# Why is the queue-time curve of a hydrogen-terminated SiGe surface S-shaped, and when is it steepest?

## Question

I am modelling the wait between the final HF dip of a Si$_{1-x}$Ge$_x$ layer, with $x$ = 0.25, and the loading of the wafer into an epitaxy reactor. The wafer spends this queue time in humid air. In my model the HF-last surface starts out hydrogen-terminated, and its oxidised fraction $\theta$ grows both by direct attack and with the help of the oxide already there:

$$\frac{d\theta}{dt}=(k_0+k_1\theta)(1-\theta). \tag{1}$$

My notes give the solution as

$$\theta(t)=\frac{1-e^{-(k_0+k_1)t}}{1+(k_1/k_0)\,e^{-(k_0+k_1)t}} \tag{2}$$

and say that for $k_1>k_0$ the oxidation is fastest at

$$t^*=\frac{\ln(k_1/k_0)}{k_0+k_1}. \tag{3}$$

Why does the sum $k_0+k_1$ stand in the exponent, when the fresh surface oxidises at the rate $k_0$? Can (2) and (3) be derived in two independent ways, and what does each way assume about the surface?

## Answer

Both formulas hold for constant positive $k_0$ and $k_1$ and a surface that starts with $\theta=0$. The first derivation below integrates the rate law. The second makes no use of the rate law: it starts from random events at single sites and adds up the probabilities of all the histories that leave one site unoxidised.

### Conventions

A *site* is one surface atom, Si or Ge, together with its bonds. It is either *intact* (hydrogen-terminated) or *oxidised*, and an oxidised site stays oxidised. The coverage $\theta$ is the fraction of sites that are oxidised, so it describes the conversion of one layer of sites. The time $t$ runs from the end of the HF treatment.

Temperature, humidity and oxygen pressure are held constant. Their influence, and that of the Ge fraction, is contained in two constants with the dimension of inverse time: $k_0$ for direct attack and $k_1$ for the autocatalytic path. In (1), the factor $1-\theta$ is the fraction of sites still available, and $k_0+k_1\theta$ is the rate at which each of them is oxidised. "Fastest oxidation" means the largest value of $d\theta/dt$ for $t\ge0$. I abbreviate

$$K=k_0+k_1,\qquad r=\frac{k_1}{k_0},\qquad F(\theta)=(k_0+k_1\theta)(1-\theta).$$

### Derivation 1: separating the variables

**The range of the solution.** Since $F$ is a polynomial, the Picard–Lindelöf theorem gives a unique solution of (1) through each starting point. The constant $\theta=1$ is a solution, so the solution that starts at $0$ cannot reach $1$ in a finite time. On $0\le\theta<1$ both factors of $F$ are positive. The coverage therefore rises monotonically, stays below $1$, and exists for all $t\ge0$, and we may divide (1) by $F$.

**Partial fractions.** The two factors of $F$ satisfy

$$k_1(1-\theta)+(k_0+k_1\theta)=K.$$

Dividing this identity by $KF$ gives

$$\frac{1}{F(\theta)}=\frac1K\left[\frac{k_1}{k_0+k_1\theta}+\frac{1}{1-\theta}\right].$$

**Integration.** The first term in the bracket is the derivative of $\ln(k_0+k_1\theta)$, and the second is the derivative of $-\ln(1-\theta)$. The time needed to go from zero coverage to $\theta$ is thus

$$t(\theta)=\int_0^\theta\frac{dy}{F(y)}=\frac1K\,\ln\frac{1+r\theta}{1-\theta}. \tag{4}$$

**Inversion.** Exponentiating (4) gives $1+r\theta=(1-\theta)e^{Kt}$, which is linear in $\theta$. Collecting terms,

$$\theta\,(e^{Kt}+r)=e^{Kt}-1,\qquad\text{so}\qquad\theta=\frac{1-e^{-Kt}}{1+re^{-Kt}}.$$

This is (2). It vanishes at $t=0$ and tends to $1$ as $t\to\infty$.

**The fastest oxidation.** Because $\theta$ rises monotonically, we can maximise the rate as a function of coverage and convert to time afterwards. Multiplying out $F$ and completing the square,

$$F(\theta)=k_0+(k_1-k_0)\theta-k_1\theta^2=\frac{K^2}{4k_1}-k_1(\theta-\theta^*)^2,$$

where the vertex of the parabola has

$$\theta^*=\frac{k_1-k_0}{2k_1},\qquad F(\theta^*)=\frac{K^2}{4k_1}. \tag{5}$$

For $k_1>k_0$ the vertex lies between $0$ and $1/2$, so the surface passes through it. There

$$1+r\theta^*=\frac{r+1}{2},\qquad 1-\theta^*=\frac{r+1}{2r}.$$

The ratio of these two numbers is $r$, and (4) gives $t^*=(\ln r)/K$, which is (3).

The chain rule gives $d^2\theta/dt^2=F'F=-2k_1(\theta-\theta^*)F$. The curve therefore bends upward before $t^*$ and downward after it, which is the S shape. For $k_1\le k_0$ the vertex lies at $\theta^*\le0$. The rate then falls from the start, and its largest value is $k_0$, at $t=0$.

**Why the sum appears.** The zeros of $F$ are $\theta=1$ and $\theta=-1/r$, and the slopes of $F$ there are $-K$ and $+K$. By (4), the ratio of the distances of $\theta$ from these two zeros, $(\theta+1/r)/(1-\theta)$, grows as $e^{Kt}$. So $K$ is the growth rate of that ratio, while the slope of the coverage itself is $F$. With $F(0)=k_0$ and $F'(0)=k_1-k_0$, the Taylor series begins

$$\theta=k_0t+\tfrac12k_0(k_1-k_0)\,t^2+\dots \tag{6}$$

The fresh surface thus oxidises at the rate $k_0$, although $K$ stands in the exponent.

### Derivation 2: counting the histories of one site

**The site model.** Take $N$ sites, all intact at $t=0$. Give each site two clocks that ring at random, as Poisson processes, with all clocks independent of one another.

- The *direct clock* rings at the rate $k_0$. When it rings, the site becomes oxidised if it is not so already.
- The *contact clock* rings at the rate $k_1$. When it rings, the site picks one of the $N$ sites, itself included, with equal probability and independently of everything else. If the picked site is oxidised, the picking site becomes oxidised too. Otherwise nothing happens.

Let $\Theta$ be the random fraction of oxidised sites and $\theta_N=\langle\Theta\rangle$ its mean. All sites are equivalent, so $1-\theta_N(t)$ equals the probability that one chosen site is intact at time $t$. We calculate this probability.

**Searching backwards.** Suppose all the rings and picks up to time $t$ are on record. Read the record backwards, with $s$ the time looked back from $t$, and keep a list of the sites that must be intact at time $t-s$ for the chosen site to be intact at time $t$. At $s=0$ the list holds the chosen site alone. Three kinds of event can turn up.

1. A clock of an unlisted site rings. This changes the state of no listed site, so the list stays as it is.
2. The contact clock of a listed site rings. That site is intact just after the ring if and only if both it and the site it picked were intact just before. The picked site therefore joins the list.
3. The direct clock of a listed site rings. A site that had to be intact is then oxidised, and the search fails.

If the search reaches $s=t$, it has arrived at the starting surface, where every site is intact and the requirement is met. Hence the chosen site is intact at time $t$ if and only if the search reaches $s=t$ without meeting a direct ring on a listed site.

A Poisson process read backwards is a Poisson process of the same rate, and its rings in disjoint intervals are independent. Each listed site therefore produces direct rings at the rate $k_0$ and contact rings at the rate $k_1$ as $s$ increases. A pick can fall on a site that is already listed; call this a *repeat*. We first solve the *free search*, in which every pick adds a new site, and then bound the effect of repeats.

**The probability of one history.** Consider a successful free search with $m$ contacts, at the look-back times $0<s_1<\dots<s_m<t$. Just before the $j$-th contact the list holds $j$ sites. Any of them can supply that contact, so it contributes the factor $jk_1\,ds_j$. The $m$ contacts together contribute

$$m!\,k_1^m\,ds_1\cdots ds_m.$$

Apart from these contacts, both clocks of every listed site must stay silent. For one site and a duration $\Delta$ this has the probability $e^{-K\Delta}$. The chosen site is listed for the time $t$, and the site added at $s_j$ for the time $t-s_j$. The silences thus contribute $e^{-KL}$, with the total listed time

$$L=t+\sum_{j=1}^m(t-s_j).$$

**Integrating over the contact times.** The probability of success with $m$ contacts is

$$P_m=m!\,k_1^m\,e^{-Kt}\int_{0<s_1<\dots<s_m<t}\ \prod_{j=1}^m e^{-K(t-s_j)}\,ds_j.$$

The integrand is symmetric in the $s_j$. The integral over the ordered region is therefore $1/m!$ times the integral over the whole cube $0<s_j<t$. This cancels the $m!$ in front, and the integral over the cube is a product of $m$ equal factors:

$$P_m=e^{-Kt}q^m,\qquad q=k_1\int_0^t e^{-K(t-s)}\,ds=\frac{k_1}{K}\left(1-e^{-Kt}\right). \tag{7}$$

**Summing over the number of contacts.** Histories with different $m$ exclude one another, so their probabilities add. Since $0\le q<k_1/K<1$, the geometric series converges, and the probability of success is

$$u(t)=\sum_{m=0}^\infty P_m=\frac{e^{-Kt}}{1-q}=\frac{Ke^{-Kt}}{k_0+k_1e^{-Kt}}. \tag{8}$$

The last step uses $1-q=(k_0+k_1e^{-Kt})/K$. The probability of being oxidised is then

$$1-u=\frac{k_0+k_1e^{-Kt}-Ke^{-Kt}}{k_0+k_1e^{-Kt}}=\frac{1-e^{-Kt}}{1+re^{-Kt}},$$

which is (2) again.

On this route $K$ is the total rate at which the two clocks of a site ring, and $P_0=e^{-Kt}$ is the probability that neither has rung. The terms with $m\ge1$ add back the histories in which contacts happened but found intact sites. To first order in $t$ we have $P_0+P_1=1-Kt+k_1t=1-k_0t$, so $k_1$ drops out of the initial slope.

**Bounding the repeats.** Run the search among $N$ sites and the free search with the same rings up to the first repeat. They have the same outcome unless a repeat comes before the first direct ring. Whatever the length of the list, a ring on it is a contact with the probability $p=k_1/K$.

For the first repeat to occur at the $n$-th ring of a search that has not yet failed, the first $n$ rings must all be contacts, and the last pick must fall on one of the $n$ sites then listed. The probability of this is at most $p^n\,n/N$. Summing over $n$, with $p=r/(1+r)$,

$$\left|\theta_N(t)-[1-u(t)]\right|\le\frac1N\sum_{n=1}^\infty np^n=\frac{p}{N(1-p)^2}=\frac{r(1+r)}{N}. \tag{9}$$

The bound does not depend on $t$. The mean coverage of the site model therefore tends to (2), uniformly in time, as $N\to\infty$.

**The fastest oxidation.** Since $u(t)$ is the probability that a site survives to time $t$, the function $-du/dt$ is the probability density of the moment at which it is oxidised. Writing (8) as $u=K/(k_0e^{Kt}+k_1)$ and differentiating,

$$-\frac{du}{dt}=\frac{k_0K^2}{\left(k_0e^{Kt/2}+k_1e^{-Kt/2}\right)^2}=\frac{k_0K^2}{4k_0k_1+\left(k_0e^{Kt/2}-k_1e^{-Kt/2}\right)^2}.$$

The second form follows from $(A+B)^2=4AB+(A-B)^2$. The density is largest where the square in its denominator vanishes, that is, where $e^{Kt}=k_1/k_0$. For $k_1>k_0$ this happens at the positive time (3), and the largest value is $K^2/(4k_1)$, in agreement with (5). So $t^*$ is also the most probable moment for a given site to be oxidised. For $k_1\le k_0$ the square grows for all $t>0$, and the density is largest at $t=0$.

### Numbers for a model surface

Represent the HF-last alloy in humid air by a model surface with the assumed constants $k_0$ = 5 × 10⁻⁶ s⁻¹ and $k_1$ = 10⁻⁴ s⁻¹, so that $r$ = 20. The numbers that follow belong to this model and are not data for SiGe.

The oxidation is fastest at $t^*$ = 7.93 h, when the coverage is 0.475. The rate is then 0.0992 per hour, or 5.51 times the initial rate. By (4), half coverage is reached at $\ln(2+r)/K$ = 8.18 h. The last column of the table gives the coverage $1-e^{-k_0t}$ that direct attack would produce alone.

| Queue time (h) | Coverage from (2) | Rate divided by $k_0$ | Coverage with $k_1=0$ |
|---|---|---|---|
| 1 | 0.0214 | 1.40 | 0.0178 |
| 2 | 0.0511 | 1.92 | 0.0354 |
| 4 | 0.144 | 3.32 | 0.0695 |
| 8 | 0.482 | 5.51 | 0.134 |
| 16 | 0.953 | 0.950 | 0.250 |

Equation (4) turns a coverage limit into a queue-time limit. If the starting interface is allowed a coverage of 0.05, the wafer may wait 1.97 h, against 2.85 h with direct attack alone. This allowance is used up before $t^*$, so the time of fastest oxidation is not the permitted queue time.

### What each route assumes

**Premises of both routes.** Each site has two states, and oxidation is irreversible. The constants $k_0$ and $k_1$ do not change during the wait. The surface starts fully intact. All sites have the same constants, whether the atom is Si or Ge.

**Premises of the first route.** The coverage is a smooth, deterministic variable, and its present value fixes its rate of change. The oxidation rate per intact site is linear in that coverage. No mechanism is specified, so the derivation applies to any process that obeys (1). It takes (1) as given and cannot decide whether a particular mechanism leads to it.

**Premises of the second route.** The events at the sites are independent Poisson processes, so a site has no memory of how long it has waited. An oxidised site helps every intact site equally, whatever the distance between them. The number of sites is large, and by (9) $N\gg r(1+r)$ is sufficient. For an assumed patch of $N$ = 10⁶ mutually coupled sites with the constants above, the mean coverage differs from (2) by at most 4.2 × 10⁻⁴.

**How the two sets of premises are related.** In the site model a contact finds an oxidised site with the probability $\Theta$. Each intact site is thus oxidised at the rate $k_0+k_1\Theta$, and the mean coverage changes at the rate $\langle F(\Theta)\rangle$. Since $F$ is quadratic,

$$\frac{d\theta_N}{dt}=F(\theta_N)-k_1\operatorname{Var}\Theta. \tag{10}$$

Using (1) for the mean coverage amounts to setting this variance to zero.

The second route proves that the variance vanishes for large $N$. Start the search from two chosen sites. In the free search their lists grow independently, so both are intact with the probability $u^2$. The estimate for repeats holds with $n+1$ listed sites in place of $n$, and it still falls as $1/N$. The covariance of the states of two different sites is therefore at most of order $1/N$. The variance of $\Theta$ is the average of the covariances over all $N^2$ pairs, in which the $N$ pairs of a site with itself contribute at most $1/(4N)$. Hence the last term of (10) tends to zero, and the premise of the first route is a consequence of the premises of the second.

### What changes when one premise is dropped

**A surface that starts partly oxidised.** Let the initial coverage be $\theta_0$. On the first route the lower limit of the integral in (4) becomes $\theta_0$. The result is (2) with $t$ replaced by $t+t_0$, where

$$t_0=\frac1K\ln\frac{1+r\theta_0}{1-\theta_0}.$$

On the second route, let each site be oxidised at the start independently, with the probability $\theta_0$. A search with $m$ contacts ends with $m+1$ listed sites, all of which must be intact, so

$$u=\sum_{m=0}^\infty P_m(1-\theta_0)^{m+1}=\frac{(1-\theta_0)e^{-Kt}}{1-(1-\theta_0)q}=\frac{K}{k_0e^{K(t+t_0)}+k_1}.$$

This is the same shifted curve. The fastest oxidation moves to $t^*-t_0$ if $\theta_0<\theta^*$, and to $t=0$ otherwise. For the model surface, an assumed initial coverage of 0.02 gives $t_0$ = 0.944 h and cuts the permitted wait from 1.97 h to 1.03 h.

**Help from nearest neighbours alone.** Put the sites in an infinite row, and let each contact pick the left or the right neighbour with equal probability. The list is now an unbroken stretch of the row. It grows when an end site picks outwards, which happens at the total rate $k_1$ whatever the length of the stretch. All other contacts are repeats and change nothing.

A successful history with $m$ additions then has the weight $k_1^m e^{-k_1t}e^{-k_0L}$, without the factor $m!$. The $1/m!$ from the ordered integral survives, and the geometric series becomes an exponential series:

$$u_{\text{row}}=e^{-Kt}\sum_{m=0}^\infty\frac{\left[r(1-e^{-k_0t})\right]^m}{m!}=\exp\left[-Kt+r\left(1-e^{-k_0t}\right)\right].$$

Expanding $1-u_{\text{row}}$ in $t$ reproduces both terms of (6), but the full curve differs from (2). With the model constants the row reaches half coverage at 12.5 h instead of 8.18 h. The initial slope and curvature therefore do not test the premise of distance-independent help, whereas the later part of the curve does.

The queue time $t$ is varied in the figure, which compares the coverage from (2) with that of the row and with direct attack alone, for $k_0$ = 5 × 10⁻⁶ s⁻¹ and, in the first two cases, $k_1$ = 10⁻⁴ s⁻¹. All three curves start with the slope $k_0$, but only the two with help from the oxide are S-shaped. The curve from (2) is steepest at $t^*$ = 7.93 h, while the row, in which only nearest neighbours help, falls behind it and rises more gently.

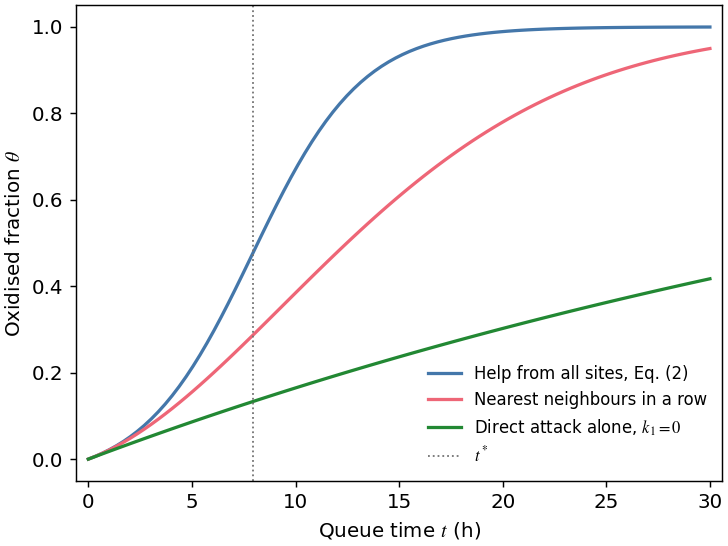

**Different constants for Si and Ge sites.** Give the two kinds of site the direct rates $a_{\rm Si}$ and $a_{\rm Ge}$, with the Ge sites making up the fraction $x$ of the surface. Let both kinds respond to the total coverage with the same $k_1$:

$$\frac{d\theta_i}{dt}=(a_i+k_1\theta)(1-\theta_i),\qquad\theta=(1-x)\theta_{\rm Si}+x\theta_{\rm Ge}.$$

For an intact starting surface the initial slope is the mean direct rate, which we call $k_0=(1-x)a_{\rm Si}+xa_{\rm Ge}$. Differentiating once more at $t=0$ gives $d^2\theta_i/dt^2=k_1k_0-a_i^2$. The weighted mean of $a_i^2$ is $k_0^2+x(1-x)(a_{\rm Ge}-a_{\rm Si})^2$, so

$$\left.\frac{d^2\theta}{dt^2}\right|_{t=0}=k_0(k_1-k_0)-x(1-x)(a_{\rm Ge}-a_{\rm Si})^2.$$

Compared with (6), unequal direct rates lower the initial curvature, because the faster sites are used up first. The oxidation now speeds up at the start when

$$\frac{k_1}{k_0}>1+\frac{x(1-x)(a_{\rm Ge}-a_{\rm Si})^2}{k_0^2}.$$

For $x$ = 0.25 and an assumed ratio $a_{\rm Ge}/a_{\rm Si}$ = 9, the right-hand side is 2.33. For equal direct rates it is $1$, and the condition reduces to the $k_1>k_0$ under which (3) holds.